A solar cell gains current if each energetic photon is split in two. In the ideal case, every photon above twice the gap $E_g$ gives two electrons. A converter layer instead absorbs a photon and emits two of fixed energy $E_c$, so it needs at least $2E_c$. The data sheet shows calculated gains for blackbody light, with complete absorption and no losses. **Find $E_c$ and the emission wavelength.**

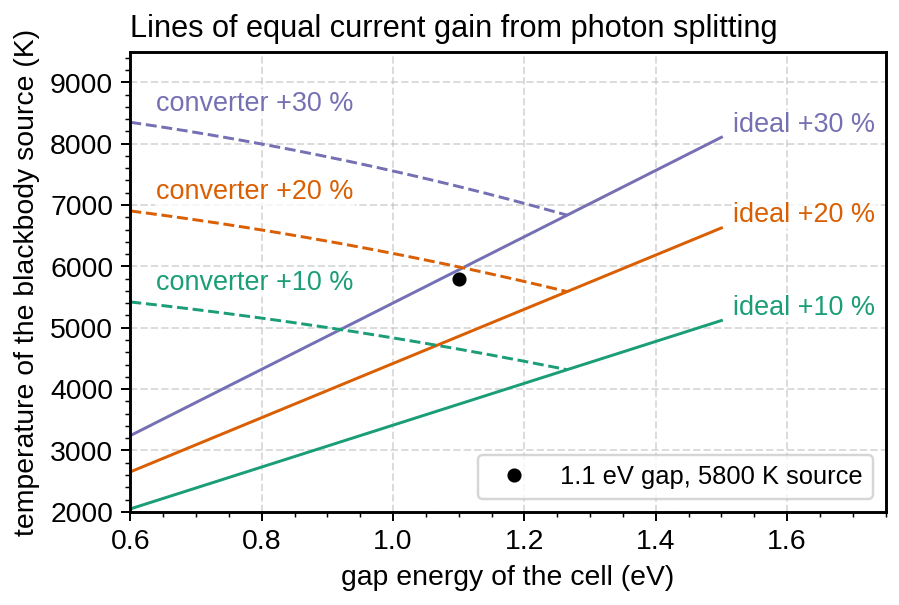

**Solution.** Follow the solid +30 % line from 0.6 to 1.2 eV: the temperature doubles with the gap. Ideal splitting depends only on $E_g/kT$, so it has no energy scale of its own. The dashed lines fall instead, which betrays a fixed energy.

Let $N(E)$ be the number of photons above energy $E$. The gains are

$$g_{\text{ideal}}=\frac{N(2E_g)}{N(E_g)},\qquad g_{\text{conv}}=\frac{N(2E_c)}{N(E_g)}.$$

Where a dashed and a solid line of the same colour meet, gap, temperature and gain all agree. Hence $N(2E_g)=N(2E_c)$, and $E_c=E_g$. Read that gap off the axis.

**Check.** The other two colours must give the same gap, since $E_c$ doesn't depend on the source. They do.

**Wavelength.** Divide 1240 eV nm by your reading. The result should lie near 980 nm, where ytterbium ions emit.